BEAM SQUINT OF A PHASE-SHIFTER ARRAY AND ITS REMOVAL BY TRUE TIME DELAY: MARGIN COMMENTS

1. At “a linear array steered to θ₀”

Let N ≥ 2 identical elements sit at the positions n d on a line, n = 0, 1, …, N−1, and radiate with equal amplitudes into a nondispersive medium with wave speed c. The angle θ is measured from broadside, positive towards increasing n, and −90° < θ₀ < 90°. Angles in formulas are in radians. Fields vary as exp(+i2πft) with f > 0, so a delay t multiplies an amplitude by exp(−i2πft). The phase lag put on element n is called Φₙ(f).

“Beam angle” means the direction in which all N contributions arrive in phase. This is a property of the array factor, that is, of the sum over elements with their common element pattern divided out.

Two networks are compared:
  phase shifters: Φₙ = 2πf₀ n d sin θ₀/c, the same at every f;
  delay lines: Φₙ = 2πf tₙ, with tₙ = n d sin θ₀/c.
They agree at the design frequency f₀. The claim is that the first gives dθ = −tan θ₀ df/f₀ for small df, and the second gives dθ = 0 for any df.

2. At “the path difference is n d sin θ”

The sign matters, because it decides which end of the array has to wait. A point at distance r from element 0 in direction θ lies at the distance

  rₙ = √(r² − 2 r n d sin θ + n²d²)

from element n. Multiplying and dividing rₙ − r by rₙ + r gives

  rₙ − r = (−2 r n d sin θ + n²d²)/(rₙ + r) → −n d sin θ  as r → ∞.

For θ > 0 the higher elements are nearer to the far point, so their waves arrive earlier by n d sin θ/c. They must be delayed by that amount to arrive together, which gives tₙ its plus sign. The ratio r/rₙ tends to 1, so the amplitudes remain equal in the sum.

A receiving array obeys the same formula. A plane wave from direction θ reaches element n earlier by n d sin θ/c, and the same lag Φₙ restores alignment before the signals are added.

If θ₀ < 0, the tₙ are negative. Adding one common delay to all elements makes them nonnegative and multiplies the whole sum by a factor of modulus 1, which leaves the beam angle unchanged.

3. At “the contributions add up in the beam direction”

For a lag that grows linearly with n, the early arrival and the lag combine to a phase nψ, where

  ψ = 2πf d sin θ/c − (Φₙ₊₁ − Φₙ).

The normalised array factor is A = (1/N) Σ exp(inψ), and its squared modulus is

  |A|² = (1/N²) Σₙ Σₘ cos((n−m)ψ) ≤ 1.

Equality requires every cosine to be 1. The pair n − m = 1 then demands that ψ be a multiple of 2π, and any such ψ makes all the other cosines 1 as well. The in-phase directions are therefore the same as the directions where |A|² reaches its largest possible value.

For other ψ the geometric sum gives

  |A|² = [sin(Nψ/2)/(N sin(ψ/2))]².

4. At “phases are set modulo 2π”

A phase shifter may drop whole turns. Replacing Φₙ by Φₙ − 2πkₙ, with integer kₙ independent of frequency, multiplies each contribution by exp(i2πkₙ) = 1 at every f. The squint derived below is thus the same for wrapped and unwrapped phases. Comment 9 shows that delays have no such freedom.

5. At “the beam moves to sin θ = (f₀/f) sin θ₀”

Insert the phase-shifter lags:

  ψ = (2πd/c)(f sin θ − f₀ sin θ₀).

Setting ψ = 0 gives

  f sin θ = f₀ sin θ₀.

In words: the network fixes the phase advance per unit length along the array, which for a radiated wave is 2πf sin θ/c. The product f sin θ is therefore fixed, and for θ₀ ≠ 0 the magnitude of sin θ falls as 1/f when f rises. A solution with |θ| < 90° exists if f > f₀|sin θ₀|, and it is

  θ(f) = arcsin(f₀ sin θ₀/f).

This holds for finite frequency changes, and it contains neither d nor N.

The other candidates are ψ = 2πm with integer m ≠ 0, or

  f sin θ − f₀ sin θ₀ = m c/d.

Let f₊ ≥ f₀ be the upper band edge and choose d ≤ c/(2f₊). The right side then has magnitude at least 2f₊. The left side has magnitude at most f + f₀|sin θ₀|, which is less than 2f₊ because f ≤ f₊ and f₀|sin θ₀| < f₊. No second in-phase direction exists under this spacing condition.

6. At “hence dθ = −tan θ₀ df/f₀”

Differentiate f sin θ = f₀ sin θ₀ with f₀ and θ₀ held fixed:

  sin θ df + f cos θ dθ = 0, so dθ = −tan θ df/f.

At f = f₀ the angle is θ₀, and

  dθ = −tan θ₀ df/f₀.

The minus sign says that for θ₀ > 0 the beam moves towards broadside as the frequency rises. For θ₀ < 0 the tangent changes sign, and the beam again moves towards broadside. At θ₀ = 0 all the set phases are equal and the squint vanishes.

The tangent arises in two steps. The relative change of sin θ is −df/f, so its absolute change is −sin θ df/f. Converting a change of sin θ into a change of θ divides by cos θ.

7. At “for small df”

Write ξ = (f − f₀)/f₀. Then sin θ = sin θ₀/(1 + ξ), and its change is

  Δ = sin θ₀ (−ξ + ξ² − …).

The arcsine expands about sin θ₀ as

  θ − θ₀ = Δ/cos θ₀ + ½ (sin θ₀/cos³θ₀) Δ² + …

Collecting powers of ξ gives

  θ − θ₀ = −ξ tan θ₀ + ξ² (tan θ₀ + ½ tan³θ₀) + O(ξ³).

For θ₀ ≠ 0 the second term divided by the first is −ξ(1 + ½ tan²θ₀). “Small df” therefore means |ξ|(1 + ½ tan²θ₀) ≪ 1, a condition that tightens with the steering angle.

The quadratic term has the same sign at both band edges, so the two excursions are unequal. For θ₀ > 0 this can be shown without a series. The function sin θ₀/(1 + ξ) is convex in ξ, and the arcsine is increasing and convex on positive arguments, so θ(ξ) is convex and lies above its tangent at ξ = 0. The excursion at the lower edge is then larger than the linear value, and the one at the upper edge is smaller. In the total swing between edges at ±ξ the quadratic terms cancel, leaving 2|ξ| tan θ₀ + O(|ξ|³).

8. At “true time delay removes the squint”

Insert Φₙ = 2πf tₙ:

  ψ = (2πf d/c)(sin θ − sin θ₀).

The frequency is now a common factor. At θ = θ₀ the bracket vanishes, so ψ = 0 for every f, and the beam angle is θ₀ throughout the band. With d ≤ c/(2f₊) it is the sole in-phase direction, because |ψ|/(2π) ≤ (1 + |sin θ₀|)/2 < 1.

A fixed angle does not mean a fixed pattern. The nulls next to the beam lie at Nψ = ±2π, or

  sin θ = sin θ₀ ± c/(N f d),

where these values lie between −1 and 1. Their separation in sin θ shrinks as 1/f, while the maximum between them stays in place.

9. At “delays are needed”

So far delays have been shown to suffice. They are also necessary in the following sense. Let each Φₙ(f) be continuous over the band, and let all elements be in phase at θ₀ for every f in it. Then

  Φₙ(f) − Φ₀(f) = 2πf n d sin θ₀/c + 2πmₙ

with integer mₙ. The left side and the first term on the right are continuous in f, so mₙ is continuous too, and a continuous integer is constant. Hence

  (1/2π) d(Φₙ − Φ₀)/df = n d sin θ₀/c.

The slope of the lag against frequency is prescribed for each element relative to element 0. The common part Φ₀(f) remains free.

This settles whether a delay may be shortened by whole carrier periods, as a phase may be shortened by whole turns. Replacing tₙ by tₙ − kₙ/f₀ leaves the lag at f₀ correct modulo 2π but changes the slope by −kₙ/f₀. The condition then fails unless all kₙ are equal. A delay network has to span the full difference (N−1) d |sin θ₀|/c.

10. At “phase shifters or delay lines”

The two networks are the ends of one family. Let a fraction p of each delay be provided as true delay, and let a constant phase supply the rest at f₀:

  Φₙ = (2πn d sin θ₀/c)[p f + (1−p) f₀].

The condition ψ = 0 becomes

  sin θ = sin θ₀ [p + (1−p) f₀/f].

Differentiation at f₀ gives cos θ₀ dθ = −(1−p) sin θ₀ df/f₀, so

  dθ = −(1−p) tan θ₀ df/f₀.

With p = 0 this is the squint of comment 6, and with p = 1 it is zero. The formula also gives a tolerance: if every delay is off by the same relative error and the phases are retrimmed at f₀, the first-order squint is that error times the full one. Delays that are too long (p > 1) reverse its sign.

11. At “the delay is implemented optically”

Take a photonic beamformer with a separate waveguide and photodiode for each element, so that the lag Φₙ is the one on the radio-frequency beat. Let an optical carrier at ν₀ and one sideband at ν₀ + f travel through a waveguide of length L with propagation constant β(ν), and let a photodiode deliver a current proportional to the intensity. The current component at f is proportional to the sideband field times the conjugate carrier field, so its phase lag is

  Φ = [β(ν₀ + f) − β(ν₀)] L.

Take β to be linear in ν over this interval, and define the group index n_g = (c₀/2π) dβ/dν, where c₀ is the speed of light in vacuum. Then

  Φ = 2πf n_g L/c₀,

which is a true delay n_g L/c₀. For an array radiating into vacuum, c = c₀, and neighbouring elements need the length difference

  ΔL = d sin θ₀/n_g.

An optical phase shift φ applied to the sideband alone adds the constant φ to the beat lag at every f. That is the phase-shifter network, squint included. The same shift applied to both carrier and sideband cancels in the product and does not steer the beam.

12. At “the receiver sees a reduced bandwidth”

A receiver fixed at θ₀ does not follow the squinting beam. For the phase-shifter array the mismatch there is

  ψ₀ = 2πd (f − f₀) sin θ₀/c,

and the received power, relative to that of a perfectly aligned array, is

  P = [sin(Nψ₀/2)/(N sin(ψ₀/2))]².

P is even in f − f₀, so edges at equal distances from f₀ lose equally. To see how the loss starts, expand the cosines of comment 3 to second order and use Σₙ Σₘ (n−m)² = N²(N²−1)/6:

  P = 1 − (N²−1)ψ₀²/12 + O(ψ₀⁴).

The squint angle is independent of N, but for a given spacing the initial loss grows as N² − 1. With delay lines ψ₀ = 0 and P = 1 at every f.

13. Numerical illustration: a 140 GHz link

The link has f₀ = 140 GHz, a bandwidth of 20 GHz centred on f₀, and θ₀ = 20°. Its band edges are 130 GHz and 150 GHz. The model array radiates into vacuum and has an assumed N = 64 elements; its spacing is chosen as d = c/(2f₊) = 0.999 mm. The delay waveguides have an assumed group index of 4.

Squint with phase shifters. The linear formula gives an excursion of 1.49° at either edge. The arcsine formula gives:

  lower edge: θ = 21.61°, a shift of +1.61°;
  upper edge: θ = 18.62°, a shift of −1.38°.

As the convexity argument requires, the linear value lies between the two magnitudes. The total swing is 3.00°, against 2.98° from the linear formula.

Power at the fixed receiver. At both edges |ψ₀| = 0.0716 rad, and P = 0.107, or −9.69 dB. Less than half of the aligned power remains there.

Cure by delay. Neighbouring elements need a delay difference of 1.14 ps, and the whole array spans 71.8 ps. In the model waveguide this is an extra length of 0.0854 mm per element and 5.38 mm for the last one. The resulting lag between neighbours is 53.4° at the lower edge, 57.5° at the centre and 61.6° at the upper edge. The phase shifters hold the central value across the band. The delay lines supply the lag that each frequency needs, so the beam stays at 20° and P = 1 from edge to edge.

The phase-shifter beam swings towards broadside as the frequency rises and crosses the level line of the delay lines at f₀ = 140 GHz. Plotted is the beam angle θ against the frequency f across the band, with f₀ and θ₀ = 20° held fixed. The linear formula touches the arcsine curve at f₀ and runs slightly below it towards both band edges.

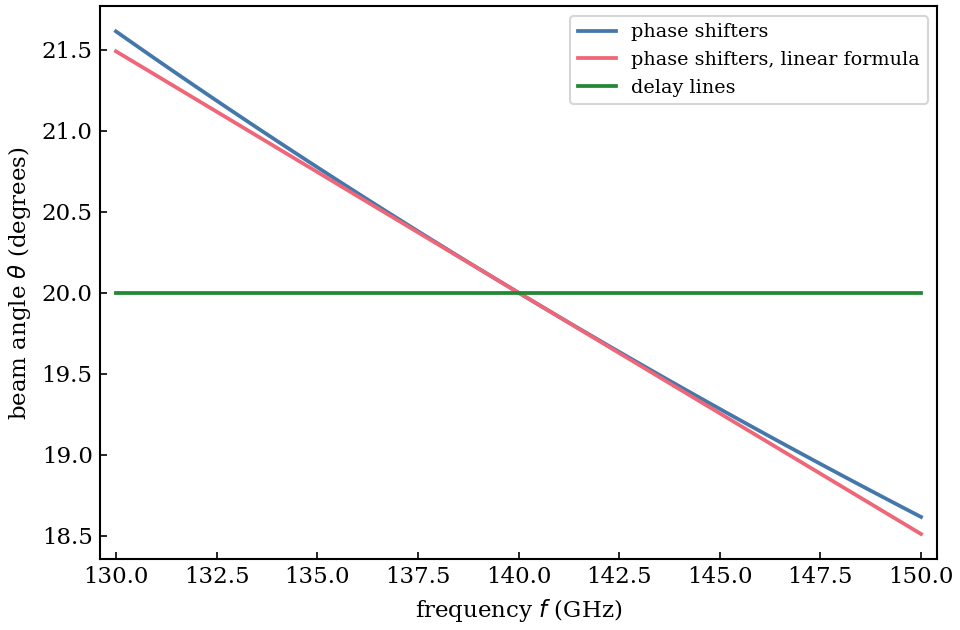

